\subsection*{How much does ``$C_B\ll C_s$'' matter in the lateral junction formula?}

I am looking at boron predeposition into silicon through a wide window with a straight mask edge. The surface concentration in the window is held at $C_s$, and the silicon has a uniform donor background $C_B$. Let $z_v$ and $z_l$ be the vertical and lateral junction distances, each divided by $2\sqrt{Dt}$. For $C_B\ll C_s$ my notes give
\begin{equation}
z_v-z_l\simeq\frac{\ln(\sqrt{2\pi}\,z_l)}{2z_l}.
\label{lead}
\end{equation}
My case has $C_B/C_s=0.001$. Where does the smallness of this ratio enter, and what is the first correction if I stop treating it as extremely small?

\subsection*{Answer}

It enters twice: in using the large-$z$ forms of the two concentration profiles, and in replacing $z_v$ by $z_l$ both in the sum $z_v+z_l$ and in the prefactor $1/z_v$ of the vertical profile. In your case the first correction lowers the right-hand side of \eqref{lead} by 12\%. The other premises stay in place: constant $D$, no boron at $t=0$, an impermeable mask, and a window much wider than $2\sqrt{Dt}$.

\textbf{The concentration under the mask.} Let $y\ge 0$ be depth and let $x$ run along the surface, with the window at $x<0$ and the mask at $x>0$. Write the Laplace transform of $C/C_s$ in time as $U/p$, and set $q=\sqrt{p/D}$. Then
\begin{equation}
\nabla^2U=q^2U,\qquad U=1 \text{ on the window},\qquad \partial_yU=0 \text{ on the mask}.
\end{equation}
Use coordinates $a\ge|b|$ defined by $x=ab$ and $y=(a^2-b^2)/2$. The window is $b=-a$ and the mask is $b=a$. This map is conformal, so
\begin{equation}
\nabla^2=\frac{\partial_a^2+\partial_b^2}{a^2+b^2}.
\end{equation}
Direct differentiation shows that the bounded solution is
\begin{equation}
U=\tfrac12\left[e^{qy}\,\mathrm{erfc}(\sqrt q\,a)+e^{-qy}\,\mathrm{erfc}(\sqrt q\,b)\right].
\end{equation}
On the window the two terms add to 1, because $\mathrm{erfc}(s)+\mathrm{erfc}(-s)=2$. Exchanging $a$ and $b$ reverses $y$ and leaves $U$ unchanged, so the normal derivative vanishes on the mask.

Far inside the window $U\to e^{-qy}$, which gives the vertical profile $C/C_s=\mathrm{erfc}(z)$ with $z=y/(2\sqrt{Dt})$. On the mask $a=b=\sqrt x$, so $U=\mathrm{erfc}(\sqrt{qx})$. To invert this, use
\begin{equation}
\mathrm{erfc}(\sqrt\alpha)=\frac2\pi\int_0^\infty\frac{e^{-\alpha(1+w^2)}}{1+w^2}\,dw .
\end{equation}
Both sides equal 1 at $\alpha=0$ and have the derivative $-e^{-\alpha}/\sqrt{\pi\alpha}$. Since $e^{-cq}/p$ is the transform of $\mathrm{erfc}\big(c/(2\sqrt{Dt})\big)$, the surface profile under the mask is
\begin{equation}
\frac{C}{C_s}=F(z)=\frac2\pi\int_0^\infty\frac{\mathrm{erfc}\big(z(1+w^2)\big)}{1+w^2}\,dw,
\qquad z=\frac{x}{2\sqrt{Dt}} .
\label{F}
\end{equation}
The junctions therefore satisfy $\mathrm{erfc}(z_v)=F(z_l)=C_B/C_s$. Up to here the size of $C_B/C_s$ has not been used.

\textbf{First use of the assumption.} A small $C_B/C_s$ makes $z_l$ large, and the integral is then dominated by small $w$. Insert
\begin{equation}
\mathrm{erfc}(s)=\frac{e^{-s^2}}{\sqrt\pi\,s}\left(1-\frac1{2s^2}+\dots\right),\qquad s=z(1+w^2),
\end{equation}
and expand about the Gaussian $e^{-2z^2w^2}$, for which $\langle w^2\rangle=1/(4z^2)$ and $\langle w^4\rangle=3/(16z^4)$. Three terms of relative order $1/z^2$ appear:
\begin{itemize}
\item the factor $(1+w^2)^{-2}$ gives $-2\langle w^2\rangle=-\frac1{2z^2}$;
\item the quartic part of the exponent gives $-z^2\langle w^4\rangle=-\frac3{16z^2}$;
\item the second term of the erfc series gives $-\frac1{2z^2}$.
\end{itemize}
Together,
\begin{equation}
F(z)=\frac{e^{-z^2}}{\sqrt2\,\pi z^2}\left(1-\frac{19}{16z^2}+\dots\right).
\label{Fexp}
\end{equation}
The vertical profile at the junction follows from the same erfc series with $s=z_v$. In both profiles, formula \eqref{lead} keeps the 1 in the bracket and drops the rest.

\textbf{Second use.} Write $\Delta=z_v-z_l$ and $L=\ln(\sqrt{2\pi}\,z_l)$. Taking the logarithm of $\mathrm{erfc}(z_v)=F(z_l)$ gives
\begin{equation}
z_v^2-z_l^2=L-\ln\frac{z_v}{z_l}+\frac{19}{16z_l^2}-\frac1{2z_v^2}+\dots
\end{equation}
To the order needed, this is
\begin{equation}
2z_l\Delta+\Delta^2=L-\frac{\Delta}{z_l}+\frac{11}{16z_l^2}+\dots
\end{equation}
Keeping $2z_l\Delta=L$ gives \eqref{lead}. Putting that value of $\Delta$ into the smaller terms gives the next order:
\begin{equation}
\boxed{\;z_v-z_l=\frac{L}{2z_l}-\frac{4L^2+8L-11}{32\,z_l^3}+O\!\left(\frac{L^3}{z_l^5}\right)\;}
\label{next}
\end{equation}

\textbf{Your case.} For $C_B/C_s=0.001$, solving the two junction conditions numerically, with the full integral \eqref{F}, gives
\begin{equation}
z_v=2.327,\qquad z_l=1.959,\qquad z_v-z_l=0.368.
\end{equation}
At this $z_l$, $L=1.591$. The leading term of \eqref{next} is 0.406 and the correction is $-0.049$, so their sum is 0.357. The correction removes more than half of the error of the leading term.

The correction has three sources:
\begin{itemize}
\item $-L^2/(8z_l^3)=-0.042$, from $\Delta^2$, that is, from $z_v+z_l$ being larger than $2z_l$;
\item $-L/(4z_l^3)=-0.053$, from the different prefactors $1/z_v$ and $1/z_l$;
\item $+11/(32z_l^3)=+0.046$, from the next terms of the two profiles.
\end{itemize}
If you want to predict the lateral distance, take $z_v$ from $\mathrm{erfc}(z_v)=C_B/C_s$ and solve each formula for $z_l$. The last column assumes a vertical junction depth of 500 nm.

\begin{center}
\begin{tabular}{lccc}
 & $z_l$ & $z_l/z_v$ & lateral distance (nm)\\ \hline
leading formula \eqref{lead} & 1.917 & 0.824 & 412\\
with first correction \eqref{next} & 1.970 & 0.847 & 423\\
full integral \eqref{F} & 1.959 & 0.842 & 421
\end{tabular}
\end{center}

The leading formula thus puts the lateral junction too close to the mask edge, and the correction moves it outward.

\textbf{What happens at smaller $C_B/C_s$.} By \eqref{Fexp}, $z_l^2$ grows as $\ln(C_s/C_B)$. The correction divided by the leading term has magnitude
\begin{equation}
\frac{4L^2+8L-11}{16\,L\,z_l^2}\simeq\frac{L}{4z_l^2},
\end{equation}
while the distance of the junction ratio from 1 is
\begin{equation}
1-\frac{z_l}{z_v}\simeq\frac{L}{2z_l^2}.
\end{equation}
Both vanish as $C_B/C_s\to0$, but just as slowly as $\ln z_l/\ln(C_s/C_B)$. The slow approach of the lateral ratio to 1 and the slow fading of the correction have the same origin: the large parameter is the logarithm of $C_s/C_B$.

The lateral junction distance $z_l$, which grows as $C_B/C_s$ falls, is varied in the plot of $z_v-z_l$ from the full profiles, the leading formula and the formula with the first correction; the vertical line marks your $C_B/C_s=0.001$. The leading formula lies above the full result and approaches it only slowly, while the corrected formula stays much closer throughout the range shown.

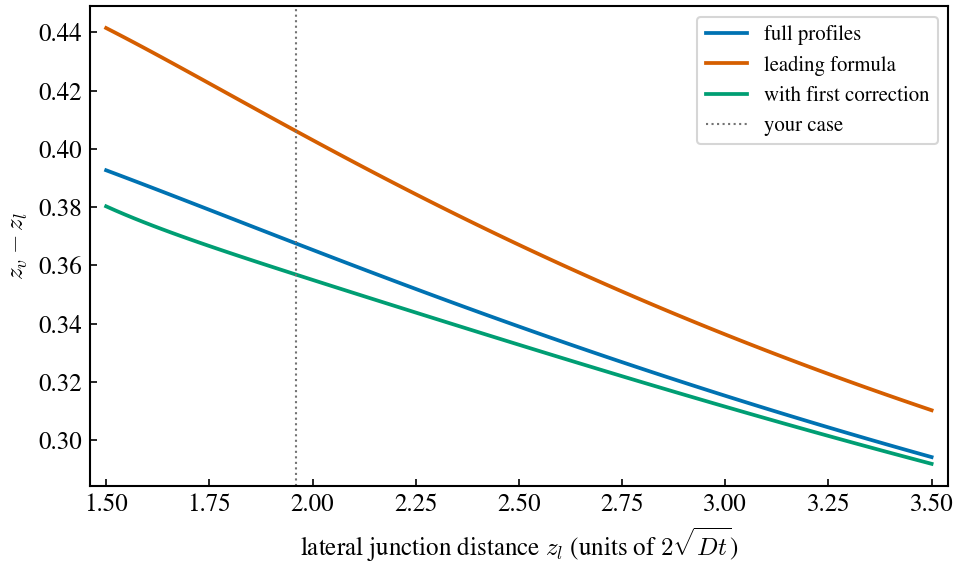

